\section*{Bridgman parameter: how volume and pressure enter the lattice thermal conductivity}

\textbf{Student:} My notes say that the conductivity $\kappa$ of a hot crystal goes as $1/T$. On the next page they give an exponent at constant pressure that differs from $-1$. Both cannot be true.

\textbf{Lecturer:} Both can, because they are different derivatives. One holds the volume $V$ fixed, the other the pressure $P$. A heated crystal at fixed pressure changes its volume, and $\kappa$ depends on volume. The link is the Bridgman parameter
\begin{equation}
g=\left(\frac{\partial\ln\kappa}{\partial\ln\rho}\right)_T ,
\label{def}
\end{equation}
where $\rho$ is the mass density.

\textbf{Student:} Then I want to see $\kappa$ as a function of volume, and I want the premises first.

\textbf{Lecturer:} There are five.
\begin{enumerate}
\item The crystal is cubic, stays in one phase and is under hydrostatic pressure. It holds a fixed number $N$ of atoms of mean mass $M$. The length $\delta=(V/N)^{1/3}$ is the cube root of the volume per atom.
\item The vibrations form a Debye spectrum: three branches with one speed $v$, cut off at $\omega_D$ so that there are $3N$ modes. The Debye temperature $\theta$ is defined by $\hbar\omega_D=k_B\theta$.
\item Every mode frequency is proportional to $\theta$, and $\theta$ depends on $V$ alone.
\item The vibrations are classical, so each mode has the heat capacity $k_B$.
\item Heat is carried by phonons, whose relaxation rate is
\begin{equation}
\frac{1}{\tau(\omega)}=A\,\gamma^2\,\frac{k_BT}{Mv^2}\,\frac{\omega^2}{\omega_D},
\label{rate}
\end{equation}
with a pure number $A$ that depends on neither $V$ nor $T$.
\end{enumerate}
The Gr\"uneisen parameter $\gamma$ and its own volume dependence $q$ are
\begin{equation}
\gamma=-\frac{d\ln\theta}{d\ln V},\qquad q=\frac{d\ln\gamma}{d\ln V}.
\label{gq}
\end{equation}

\textbf{Student:} Why are those ordinary derivatives? You wrote a partial derivative in \eqref{def}.

\textbf{Lecturer:} By the third premise $\theta$ is a function of one variable, $V$. Its logarithmic derivative $\gamma$ is then also a function of $V$ alone, and so is $q$. There is no second variable to hold fixed.

\textbf{Student:} The fifth premise looks as if it contains the answer. Where does that rate come from?

\textbf{Lecturer:} It is the model's statement about three-phonon scattering, and I take it as a premise. You can check its dimensions: $k_BT/(Mv^2)$ is a ratio of energies, and $\omega^2/\omega_D$ is a rate. What I owe you is everything that follows from it.

\subsection*{From the relaxation rate to the conductivity}

\textbf{Student:} Then start with the density of modes.

\textbf{Lecturer:} Per unit volume and unit frequency, three branches of speed $v$ have
\begin{equation}
D(\omega)=\frac{3\omega^2}{2\pi^2v^3},\qquad 0<\omega<\omega_D .
\end{equation}
The number density of atoms is $1/\delta^3$, so the integral of $D$ must equal $3/\delta^3$:
\begin{equation}
\frac{\omega_D^3}{2\pi^2v^3}=\frac{3}{\delta^3}
\quad\Longrightarrow\quad
v=\frac{\omega_D\,\delta}{(6\pi^2)^{1/3}} .
\label{v}
\end{equation}

\textbf{Student:} So the speed is not independent of the Debye temperature.

\textbf{Lecturer:} Right. It is proportional to $\theta\delta$, which we shall need. Now the kinetic formula. A mode with heat capacity $k_B$, velocity component $v_x$ along the gradient and relaxation time $\tau$ contributes $k_Bv_x^2\tau$ to the conductivity, per unit volume. The average of $v_x^2$ over directions is $v^2/3$. Hence
\begin{equation}
\kappa=\int_0^{\omega_D}D(\omega)\,k_B\,\frac{v^2}{3}\,\tau(\omega)\,d\omega .
\end{equation}
Insert $D$ and the inverse of \eqref{rate}:
\begin{equation}
\kappa=\int_0^{\omega_D}\frac{\omega^2k_B}{2\pi^2v}\,
\frac{Mv^2\omega_D}{A\gamma^2k_BT\,\omega^2}\,d\omega
=\frac{Mv\,\omega_D^2}{2\pi^2A\gamma^2T}.
\label{mid}
\end{equation}

\textbf{Student:} I expected trouble at low frequency, since $\tau$ diverges there.

\textbf{Lecturer:} The density of modes vanishes as $\omega^2$ and the relaxation time grows as $\omega^{-2}$. The product is constant, so the integral is $\omega_D$ times a constant. Now eliminate $v$ with \eqref{v}:
\begin{equation}
\kappa=\frac{M\,\delta\,\omega_D^3}{2\pi^2(6\pi^2)^{1/3}A\,\gamma^2T}
\;\propto\;\frac{\delta\,\theta^3}{\gamma^2\,T}.
\label{kappa}
\end{equation}
The mass $M$ is left out of the proportionality because compression does not change it.

\textbf{Student:} And at fixed volume the right-hand side is a constant over $T$. That is the $1/T$ law of my notes.

\textbf{Lecturer:} Yes, and the condition is part of the result:
\begin{equation}
\left(\frac{\partial\ln\kappa}{\partial\ln T}\right)_V=-1 .
\label{isoV}
\end{equation}

\subsection*{The volume derivative}

\textbf{Student:} Now the volume. Let me try. I take the logarithm of \eqref{kappa}:
\begin{equation}
\ln\kappa=\ln\delta+3\ln\theta-2\ln\gamma-\ln T+\text{const}.
\end{equation}
At fixed $T$ I differentiate with respect to $\ln V$. From $\delta=(V/N)^{1/3}$ the first term gives $1/3$. The second gives $-3\gamma$ by \eqref{gq}. The third gives $-2q$.

\textbf{Lecturer:} So
\begin{equation}
\left(\frac{\partial\ln\kappa}{\partial\ln V}\right)_T=\frac13-3\gamma-2q .
\label{dV}
\end{equation}
What about the density?

\textbf{Student:} The mass $NM$ is fixed, so $\rho=NM/V$ and $d\ln\rho=-d\ln V$. All signs flip:
\begin{equation}
\boxed{\,g=3\gamma+2q-\frac13\,}
\label{g}
\end{equation}
But I object to my own result. Compression also changes the speed of sound and the heat capacity per volume. I counted neither.

\textbf{Lecturer:} You counted both, because \eqref{kappa} was obtained after they had been expressed through $\theta$ and $\delta$. Test it by starting one step earlier, from \eqref{mid}, where $\kappa\propto v\,\omega_D^2/(\gamma^2T)$. What does $v$ do?

\textbf{Student:} By \eqref{v} it goes as $\theta\delta$, so $d\ln v/d\ln V=\frac13-\gamma$. The factor $\omega_D^2$ gives $-2\gamma$, and $\gamma^{-2}$ gives $-2q$. The sum is $\frac13-3\gamma-2q$ again.

\textbf{Lecturer:} Two counts, one result.

\textbf{Student:} The sign of the $q$ term still bothers me. The parameter $\gamma$ stands in the denominator, yet $2q$ enters $g$ with a plus.

\textbf{Lecturer:} There are two reversals. For $q>0$, compression lowers $\gamma$. A lower $\gamma$ means a lower scattering rate in \eqref{rate}, and that raises $\kappa$. Hence a positive contribution to $g$.

\textbf{Student:} And the $-1/3$?

\textbf{Lecturer:} It is the factor $\delta$. At given $\theta$ and $\gamma$, a smaller spacing means a smaller speed by \eqref{v}, and \eqref{mid} is proportional to the speed. So this factor alone lowers $\kappa$ on compression.

\subsection*{A check on a finite change of volume}

\textbf{Student:} Logarithmic derivatives make it easy to lose a sign. Can we compare with an explicit function?

\textbf{Lecturer:} Take $q$ constant and nonzero, and let $x=V/V_0$, where the subscript 0 marks a reference volume. The second definition in \eqref{gq} integrates to $\gamma=\gamma_0x^q$. The first then gives
\begin{equation}
\ln\frac{\theta}{\theta_0}=-\int_1^x\gamma_0\,s^{q-1}\,ds
=\frac{\gamma_0}{q}\,(1-x^q).
\label{theta}
\end{equation}
Put both into \eqref{kappa} at fixed $T$:
\begin{equation}
\frac{\kappa}{\kappa_0}=x^{1/3-2q}\exp\!\left[\frac{3\gamma_0}{q}(1-x^q)\right].
\label{finite}
\end{equation}

\textbf{Student:} The logarithm is $(\frac13-2q)\ln x+3\gamma_0(1-x^q)/q$. I apply $-x\,d/dx$ and get $2q-\frac13+3\gamma_0x^q$. Since $\gamma_0x^q=\gamma$, that is \eqref{g}. But then $g$ itself depends on volume!

\textbf{Lecturer:} Here it does, through $\gamma$. So \eqref{g} gives the local slope of $\ln\kappa$ against $\ln\rho$. For a finite compression in this constant-$q$ model, use \eqref{finite}.

\subsection*{Pressure at fixed temperature}

\textbf{Student:} An experimenter turns a pressure valve, not a volume knob.

\textbf{Lecturer:} Then we need the isothermal bulk modulus,
\begin{equation}
B_T=-V\left(\frac{\partial P}{\partial V}\right)_T
=\left(\frac{\partial P}{\partial\ln\rho}\right)_T .
\label{B}
\end{equation}
The chain rule at fixed $T$ gives
\begin{equation}
\boxed{\left(\frac{\partial\ln\kappa}{\partial P}\right)_T
=\left(\frac{\partial\ln\kappa}{\partial\ln\rho}\right)_T
\left(\frac{\partial\ln\rho}{\partial P}\right)_T=\frac{g}{B_T}}
\label{press}
\end{equation}

\textbf{Student:} So a soft crystal responds more strongly than a stiff one.

\textbf{Lecturer:} At equal $g$, yes. The parameter $g$ measures the response to density, and $1/B_T$ measures how much density a given pressure buys.

\subsection*{Temperature at fixed pressure}

\textbf{Student:} Now the exponent that started this.

\textbf{Lecturer:} Treat $\ln\kappa$ as a function of $T$ and $V$, and let $V$ follow $T$ at fixed $P$:
\begin{equation}
\left(\frac{\partial\ln\kappa}{\partial\ln T}\right)_P
=\left(\frac{\partial\ln\kappa}{\partial\ln T}\right)_V
+\left(\frac{\partial\ln\kappa}{\partial\ln V}\right)_T
\left(\frac{\partial\ln V}{\partial\ln T}\right)_P .
\end{equation}
The first term is $-1$ by \eqref{isoV}. In the product, the first factor is $-g$. With the volumetric expansion coefficient
\begin{equation}
\alpha=\frac1V\left(\frac{\partial V}{\partial T}\right)_P ,
\end{equation}
the second factor is $\alpha T$. Therefore
\begin{equation}
\boxed{\,n_P\equiv\left(\frac{\partial\ln\kappa}{\partial\ln T}\right)_P=-(1+g\,\alpha T)\,}
\label{nP}
\end{equation}

\textbf{Student:} If I had a table of linear expansion coefficients, could I use those?

\textbf{Lecturer:} After multiplying by 3. In a cubic crystal $V$ goes as the cube of an edge length, so $\alpha$ is three times the linear coefficient. Without that factor, you would keep a third of the expansion term.

\textbf{Student:} And if $g\alpha$ is positive, the fall is steeper than $1/T$. Then $\kappa$ is a power law with the exponent $n_P$?

\textbf{Lecturer:} No. The exponent contains $T$. Suppose for a moment that $g$ and $\alpha$ are constant along the isobar. Then $d\ln\kappa=-dT/T-g\alpha\,dT$, which integrates to
\begin{equation}
\kappa\propto\frac{e^{-g\alpha T}}{T}.
\end{equation}
That is not a power of $T$ unless $g\alpha=0$. Equation \eqref{nP} is the slope of a log-log plot at one temperature.

\subsection*{The expansion coefficient from the same premises}

\textbf{Student:} For a number I need $\alpha$. Is it one more free parameter?

\textbf{Lecturer:} Not in this model. The volume dependence of the frequencies that gave us $\gamma$ also drives the expansion. With $U_0(V)$ the energy of the static lattice, the classical free energy is
\begin{equation}
F=U_0(V)+k_BT\sum_{i=1}^{3N}\ln\frac{\hbar\omega_i(V)}{k_BT}.
\end{equation}
Every $\omega_i$ is proportional to $\theta$, so $d\ln\omega_i/dV=-\gamma/V$ for every mode. The pressure is
\begin{equation}
P=-\left(\frac{\partial F}{\partial V}\right)_T
=-\frac{dU_0}{dV}+\frac{3Nk_BT\,\gamma}{V}.
\end{equation}
Differentiate at fixed volume and use $V/N=\delta^3$:
\begin{equation}
\left(\frac{\partial P}{\partial T}\right)_V=\frac{3\gamma k_B}{\delta^3}.
\label{pth}
\end{equation}

\textbf{Student:} That is a pressure per kelvin, not an expansion.

\textbf{Lecturer:} Along an isobar $dP=0$, so
\begin{equation}
0=\left(\frac{\partial P}{\partial T}\right)_V dT+\left(\frac{\partial P}{\partial V}\right)_T dV
=\left(\frac{\partial P}{\partial T}\right)_V dT-B_T\,\frac{dV}{V}.
\end{equation}
Solve for $dV/(V\,dT)$:
\begin{equation}
\alpha=\frac{1}{B_T}\left(\frac{\partial P}{\partial T}\right)_V
=\frac{3\gamma k_B}{\delta^3B_T}.
\label{alpha}
\end{equation}
With \eqref{g} and \eqref{nP}, the exponent becomes
\begin{equation}
n_P=-1-\left(3\gamma+2q-\frac13\right)\frac{3\gamma k_BT}{\delta^3B_T}.
\label{final}
\end{equation}

\textbf{Student:} Can I read the second term without the algebra?

\textbf{Lecturer:} Use \eqref{press} and \eqref{alpha} to write it as a product of two responses:
\begin{equation}
g\,\alpha T=\frac{g}{B_T}\;T\left(\frac{\partial P}{\partial T}\right)_V .
\label{two}
\end{equation}
To keep the volume fixed while heating, you must raise the pressure at the rate \eqref{pth}. An isobaric experiment omits that rise, and with it the change of $\ln\kappa$ that the rise would have brought, whose sign is that of $g$. Per unit of $\ln T$, this change is the pressure response $g/B_T$ times the omitted pressure $T(\partial P/\partial T)_V$.

\subsection*{Potassium chloride at 600 K}

\textbf{Student:} Then let us put in KCl at 600~K.

\textbf{Lecturer:} Two compiled values enter. The lattice constant is $a=6.29$~\AA{} at 300~K (Wikipedia), and the bulk modulus is 18.2~GPa, listed as mostly for room temperature (Toher 2017). The cubic cell of the rock-salt structure holds eight atoms, so $\delta^3=a^3/8$ and $\delta=a/2$.

\textbf{Student:} Those are not values at 600~K.

\textbf{Lecturer:} So the model assumes that they serve as its $a$ and its isothermal $B_T$ at 600~K. It also assumes $\gamma=1.5$ and $q=1$ there, and it keeps the five premises, the classical one included. The result belongs to this model of KCl.

\textbf{Student:} First the Bridgman parameter, from \eqref{g}:
\begin{equation}
g=3\times1.5+2\times1-\frac13=6.17.
\end{equation}
Next the thermal pressure, from \eqref{pth}. With $\delta=3.145$~\AA{} it rises by 2.00~MPa per kelvin at fixed volume. Dividing by $B_T$ and multiplying by the temperature, I get $\alpha T=0.0658$.

\textbf{Lecturer:} And the exponent?

\textbf{Student:} From \eqref{nP},
\begin{equation}
n_P=-(1+6.17\times0.0658)=-1.41.
\end{equation}
The expansion term is 0.406. By the other route, \eqref{press} gives a pressure response of 0.339 per GPa. The omitted pressure $T(\partial P/\partial T)_V$ is 1.20~GPa, and the product is the same term.

\textbf{Lecturer:} How much does it hang on the assumed $\gamma$?

\textbf{Student:} It enters twice, in $g$ and in $\alpha$. At fixed $q$, $T$, $\delta$ and $B_T$,
\begin{equation}
\frac{\partial\ln(g\alpha T)}{\partial\ln\gamma}=1+\frac{3\gamma}{g}=1.73.
\end{equation}
So a small relative change of $\gamma$ changes the expansion term by that factor times as much. And a smaller $B_T$ at 600~K would enlarge the term in inverse proportion, with the other inputs held.

How far does the exponent at fixed pressure move from the fixed-volume value $-1$ when the assumed $\gamma$ and $q$ are changed? I plot $n_P$ from \eqref{final} against $\gamma$ for three values of $q$, with $T=600$~K, $\delta=3.145$~\AA{} and $B_T=18.2$~GPa held fixed. Over the plotted range $n_P$ drops ever further below $-1$ as $\gamma$ grows, and at each $\gamma$ a larger $q$ lowers it more.

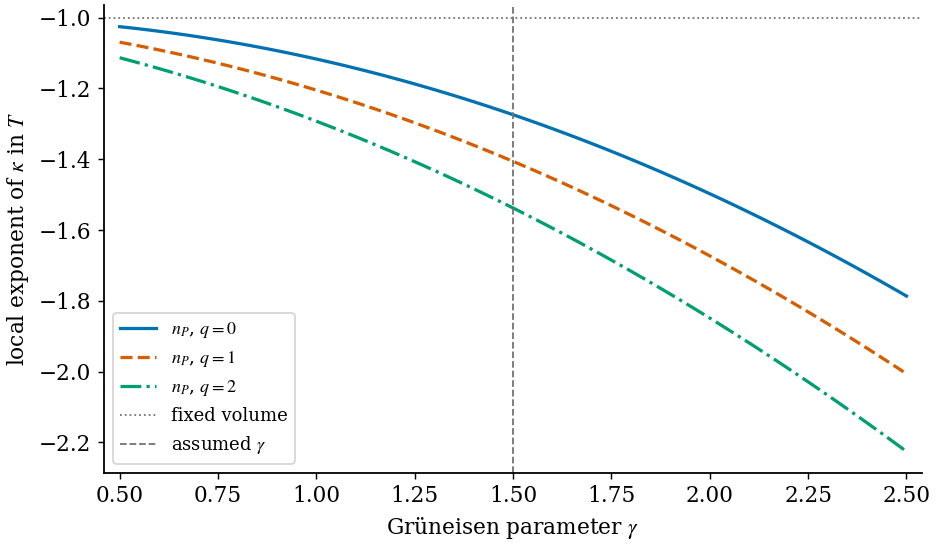

\textbf{Lecturer:} Now state the result with its conditions.

\textbf{Student:} At fixed volume the model has the exponent $-1$. At fixed pressure and 600~K, the model of KCl has the local exponent $-1.41$, and the difference comes from thermal expansion.